# Spin dephasing by thermal photons in a dispersive resonator

## The model

**Student:** My singlet–triplet qubit is coupled to a 500 MHz tank circuit at 30 mK, and the drive is off. How can an undriven circuit dephase it?

**Lecturer:** Through its thermal photons. Take the model

$$H=\hbar\omega\,a^\dagger a+\tfrac12\hbar\omega_q\sigma_z+\hbar\chi\,a^\dagger a\,\sigma_z, \tag{1}$$

with $\sigma_z=+1$ for the triplet $T_0$ and $-1$ for the singlet. The tank resonates at $\omega\pm\chi$. If the singlet adds $\Delta C$ to the tank capacitance $C$ and the triplet adds nothing, a frequency proportional to $C^{-1/2}$ gives $\chi=\omega\,\Delta C/(4C)$ to first order in $\Delta C/C$. Read the other way, (1) says that each photon shifts the qubit's angular frequency by $2\chi$.

The tank loses energy at the rate $\kappa\ll\omega$, so its amplitude decays at $\kappa/2$. The loss comes from a bath at temperature $T$, whose coupling and occupation we take as constant across the resonance, with

$$\bar n=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

**Student:** Then the qubit is shifted by $2\chi\bar n$, and I calibrate that away.

**Lecturer:** That removes the mean of $N=a^\dagger a$ and leaves its fluctuations. Start the qubit in a superposition, uncorrelated with the tank and bath, which are in their equilibrium state for $\chi=0$. Write the off-diagonal element of the qubit's density matrix as $\rho_{+-}(t)=\rho_{+-}(0)\,e^{-i\omega_qt}\,W(t)$, and define $\Gamma$ as the long-time slope of $-\ln|W|$. We will show in two ways that, to lowest order in $\chi/\kappa$,

$$\Gamma=\frac{4\chi^2\,\bar n(\bar n+1)}{\kappa}. \tag{2}$$

## First derivation: the photon-number correlation function

**Student:** You can't just average a random phase. The operators $N(t)$ at different times need not commute.

**Lecturer:** So we keep their order. Let $N(t)$ evolve with the tank and bath at $\chi=0$. In this interaction picture the two qubit states evolve their surroundings with the time-ordered exponentials

$$U_\pm=\mathcal T\exp\Big[\mp i\chi\int_0^tN(t_1)\,dt_1\Big],\qquad W=\langle U_-^\dagger U_+\rangle .$$

At second order, $U_+$ supplies $-\chi^2N(t_1)N(t_2)$ integrated over $t_1>t_2$, and $U_-^\dagger$ supplies the opposite ordering. Together they fill the square $0<t_1,t_2<t$. The product of the two first-order terms gives the same square again, so

$$W=1-2i\chi\bar nt-2\chi^2\int_0^t\!\!\int_0^t\langle N(t_1)N(t_2)\rangle\,dt_1dt_2+\dots$$

Taking the logarithm subtracts the product of the means. With $\delta N=N-\bar n$,

$$\ln W=-2i\chi\bar nt-2\chi^2\int_0^t\!\!\int_0^t\langle\delta N(t_1)\,\delta N(t_2)\rangle\,dt_1dt_2+O(\chi^3). \tag{3}$$

**Student:** That needs an average of four field operators.

**Lecturer:** Get the field first. It obeys the quantum Langevin equation

$$\dot a=-(i\omega+\kappa/2)\,a+\sqrt\kappa\,b(t),$$

where the bath field is Gaussian with zero mean, $\langle b^\dagger(t)b(t')\rangle=\bar n\,\delta(t-t')$, $[b(t),b^\dagger(t')]=\delta(t-t')$ and $\langle bb\rangle=0$. The stationary solution is

$$a(t)=\sqrt\kappa\int_0^\infty e^{-(i\omega+\kappa/2)u}\,b(t-u)\,du .$$

In a product of two such integrals the delta function removes one integration, and the other gives $\kappa\int_0^\infty e^{-\kappa u}du=1$. Hence

$$\langle a^\dagger(t)a(0)\rangle=\bar n\,e^{i\omega t-\kappa|t|/2},\qquad \langle a(t)a^\dagger(0)\rangle=(\bar n+1)\,e^{-i\omega t-\kappa|t|/2}.$$

Since $a$ is linear in $b$, it is Gaussian too, and Wick's theorem splits $\langle a^\dagger(t)a(t)a^\dagger(0)a(0)\rangle$ into pairs. The equal-time pairing gives $\bar n^2$, which $\delta N$ removes. The pairing with $\langle aa\rangle$ vanishes. The remaining one is the product of the two functions above:

$$\langle\delta N(t)\,\delta N(0)\rangle=\bar n(\bar n+1)\,e^{-\kappa|t|}. \tag{4}$$

The integral of $e^{-\kappa|t_1-t_2|}$ over the square is $2(\kappa t-1+e^{-\kappa t})/\kappa^2$, so (3) becomes

$$\ln W=-2i\chi\bar nt-\frac{4\chi^2\bar n(\bar n+1)}{\kappa^2}\big(\kappa t-1+e^{-\kappa t}\big)+O(\chi^3). \tag{5}$$

For $\kappa t\gg1$ the real part falls with the slope (2).

**Student:** With $\kappa$ in the denominator? A lossier tank should do more harm.

**Lecturer:** The variance in (4) does not depend on $\kappa$, but a fluctuation lasts for a time $1/\kappa$. It adds a phase proportional to $\chi/\kappa$, and about $\kappa t$ such steps add at random. The phase variance therefore grows as $\chi^2t/\kappa$.

**Student:** And why $\bar n(\bar n+1)$? Independent particles have the Poisson variance $\bar n$.

**Lecturer:** Put the four operators in normal order, using $[a(t),a^\dagger(0)]=e^{-i\omega t-\kappa|t|/2}$:

$$\langle\delta N(t)\,\delta N(0)\rangle=\bar n\,e^{-\kappa|t|}+\bar n^2\big[g^{(2)}(t)-1\big],$$

$$g^{(2)}(t)=\frac{\langle a^\dagger(0)a^\dagger(t)a(t)a(0)\rangle}{\bar n^2}=1+e^{-\kappa|t|}.$$

The first term comes from the commutator and is your Poisson noise. The function $g^{(2)}$ is the rate of photon pairs separated by $t$, relative to that for independent photons. It equals 2 at zero delay, so thermal photons bunch, and this excess of pairs is the $\bar n^2$ term.

## Second derivation: solving the master equation

**Student:** I still distrust (3). You dropped the higher orders and then let $t$ grow without limit.

**Lecturer:** Then start again, with no expansion in $\chi$. Let the joint density matrix of qubit and tank obey the Lindblad equation

$$\dot\rho=-\frac i\hbar[H,\rho]+\kappa(\bar n+1)\,\mathcal D[a]\rho+\kappa\bar n\,\mathcal D[a^\dagger]\rho,$$

where $\mathcal D[L]\rho=L\rho L^\dagger-\tfrac12(L^\dagger L\rho+\rho L^\dagger L)$. For photon number $m$ define

$$r_m=e^{i\omega_qt}\,\frac{\langle +,m|\rho|-,m\rangle}{\rho_{+-}(0)},$$

so that $W=\sum_m r_m$. These elements form a closed set:

$$\dot r_m=-2i\chi m\,r_m+\kappa(\bar n+1)\big[(m+1)r_{m+1}-m\,r_m\big]+\kappa\bar n\big[m\,r_{m-1}-(m+1)r_m\big].$$

**Student:** That is infinitely many coupled equations.

**Lecturer:** Multiply by $z^m$ and sum. The generating function $G(z,t)=\sum_m r_mz^m$ satisfies

$$\partial_tG=\big[-2i\chi z+\kappa(\bar n+1)(1-z)\big]\partial_zG-\kappa\bar n(1-z)\big(G+z\,\partial_zG\big).$$

The thermal start, $r_m=\bar n^m/(1+\bar n)^{m+1}$, has $G=1/[1+\bar n(1-z)]$. Try the same shape with a complex, time-dependent parameter $\nu$:

$$G=\frac{W(t)}{1+\nu(t)(1-z)},\qquad W(0)=1,\quad\nu(0)=\bar n .$$

Insert this, write $v=1-z$ and multiply by $(1+\nu v)^2/W$:

$$\frac{\dot W}{W}(1+\nu v)-\dot\nu v=-2i\chi\nu(1-v)+\kappa(\bar n+1)\nu v-\kappa\bar n(1+\nu)v .$$

Both sides are linear in $v$, so the trial function is a solution if

$$\frac{\dot W}{W}=-2i\chi\nu,\qquad \dot\nu=-\kappa(\nu-\bar n)-2i\chi\,\nu(1+\nu). \tag{6}$$

**Student:** You have traded a linear problem for a nonlinear one.

**Lecturer:** The substitution $y=1/W$ makes it linear again. The first of equations (6) gives $\nu=\dot y/(2i\chi y)$, and in the second the terms in $\dot y^2$ then cancel:

$$\ddot y+(\kappa+2i\chi)\,\dot y-2i\chi\kappa\bar n\,y=0,\qquad y(0)=1,\quad\dot y(0)=2i\chi\bar n .$$

Define

$$x=\frac{2\chi}{\kappa},\qquad s=\sqrt{1+2ix(2\bar n+1)-x^2},\qquad \operatorname{Re}s>0 .$$

The characteristic exponents are $\tfrac\kappa2(-1-ix\pm s)$, and the initial conditions give

$$W(t)=\frac{e^{\kappa(1+ix)t/2}}{\cosh\frac{\kappa st}{2}+\frac{1+ix(2\bar n+1)}{s}\sinh\frac{\kappa st}{2}}. \tag{7}$$

The growing exponential in the denominator has the coefficient $[s+1+ix(2\bar n+1)]/(2s)$, which cannot vanish because $\operatorname{Re}s>0$. It dominates at long times, so for any ratio $\chi/\kappa$

$$\Gamma=\frac\kappa2\big(\operatorname{Re}s-1\big). \tag{8}$$

**Student:** That looks nothing like (2).

**Lecturer:** Expand the root:

$$s=1+i(2\bar n+1)x+2\bar n(\bar n+1)x^2-2i\bar n(\bar n+1)(2\bar n+1)x^3-2\bar n(\bar n+1)\big[1+5\bar n(\bar n+1)\big]x^4+\dots$$

The odd powers are imaginary and shift the frequency. The even powers give

$$\Gamma=\frac{4\chi^2\bar n(\bar n+1)}{\kappa}\Big\{1-\big[1+5\bar n(\bar n+1)\big]x^2+O(x^4)\Big\}. \tag{9}$$

The leading term is (2), and this time the long-time limit came before the expansion. If you instead expand the logarithm of (7) to second order in $x$ at fixed $t$, you recover (5), transient included.

## The tank circuit in numbers

**Student:** At 30 mK, can't I drop the $\bar n^2$ term?

**Lecturer:** At 500 MHz we have $\hbar\omega/k_BT$ = 0.800, so $\bar n$ = 0.816. Bunching supplies the fraction $\bar n/(\bar n+1)=e^{-\hbar\omega/k_BT}$ of the rate (2), here 44.9%.

For a model circuit assume $C$ = 0.5 pF, $\Delta C$ = 0.2 fF and a loaded quality factor $\omega/\kappa$ = 100. Then $\kappa/2\pi$ = 5 MHz, $\chi/2\pi$ = 50 kHz and $x$ = 0.020. For this model (2) gives $1/\Gamma$ = 53.7 μs, whereas dropping $\bar n^2$ would give 97.5 μs. The rate (8) lies 0.33% below (2).

## What each route assumes

**Student:** Two methods agree. Does that make the result independent of the model?

**Lecturer:** No, because they share their physical premises. Both use (1), which conserves $\sigma_z$ and contains no other source of qubit noise. Both take a linear, weakly damped tank, a memoryless thermal bath and an uncorrelated initial state. The $T$ in $\bar n$ is the temperature of the bath that damps the tank.

The first route uses Gaussian field statistics to reach (4), cuts the expansion of $\ln W$ at second order, and takes $\kappa t\gg1$ to read off a rate. Equation (3) by itself needs no thermal state, so it holds for other stationary photon noise with the appropriate correlation function.

**Student:** If the field is Gaussian, why is stopping at second order an assumption at all?

**Lecturer:** Because $N$ is quadratic in the field and is not itself Gaussian. Its third cumulant in the thermal state is $\bar n(\bar n+1)(2\bar n+1)$. The first route drops such terms without estimating their effect.

The second route keeps them. It assumes the Lindblad equation with the same $\kappa$ and $\bar n$ for both qubit states, which means a bath that is flat over a band containing both $\omega+\chi$ and $\omega-\chi$. It uses the thermal initial distribution to fix the shape of $G$. Within those premises, (7) and (8) put no restriction on $\chi/\kappa$; weak coupling enters at the last step, (9).

**Student:** So the condition for (2) is $\chi\ll\kappa$?

**Lecturer:** That suffices when $\bar n$ is of order one or smaller. The coefficient $1+5\bar n(\bar n+1)$ in (9) lies between $(2\bar n+1)^2$ and $\tfrac54(2\bar n+1)^2$, so for general occupation the correction is small when

$$2|\chi|\,(2\bar n+1)\ll\kappa .$$

This also makes $\Gamma/\kappa=x^2\bar n(\bar n+1)$ small. The transient in (5) therefore ends while $|W|$ is still close to 1, and the coherence then decays exponentially at the rate (2).

Compare the full rate (8) with the lowest-order rate (2), plotted as $\Gamma/\kappa$ against $x=2\chi/\kappa$ for the 500 MHz tank at 30 mK ($\bar n$ = 0.816) and at 300 mK ($\bar n$ = 12.0). At each temperature the two agree while $x(2\bar n+1)\ll1$, and beyond that (2) overestimates the rate, so it fails at weaker coupling in the hotter tank. Our model circuit, marked at $x$ = 0.020, lies well inside the range of agreement at 30 mK.

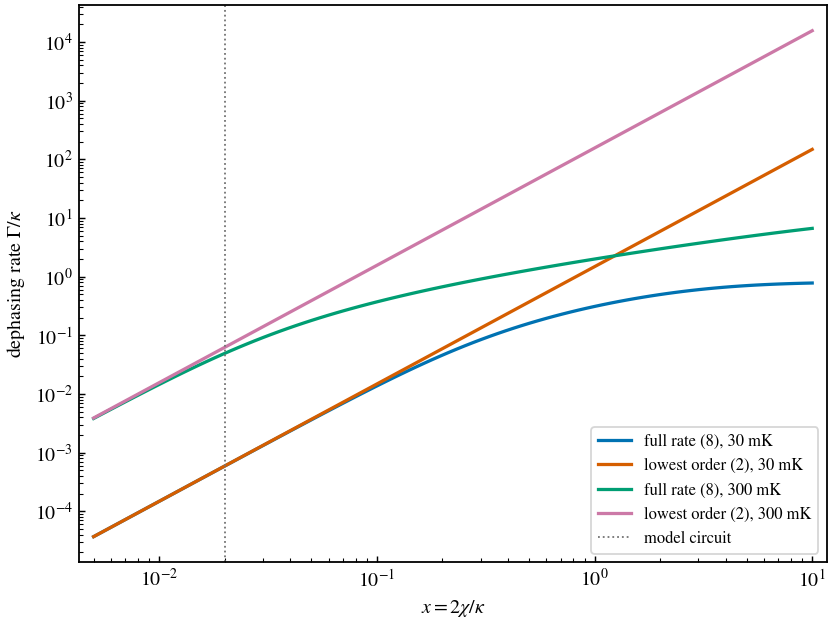

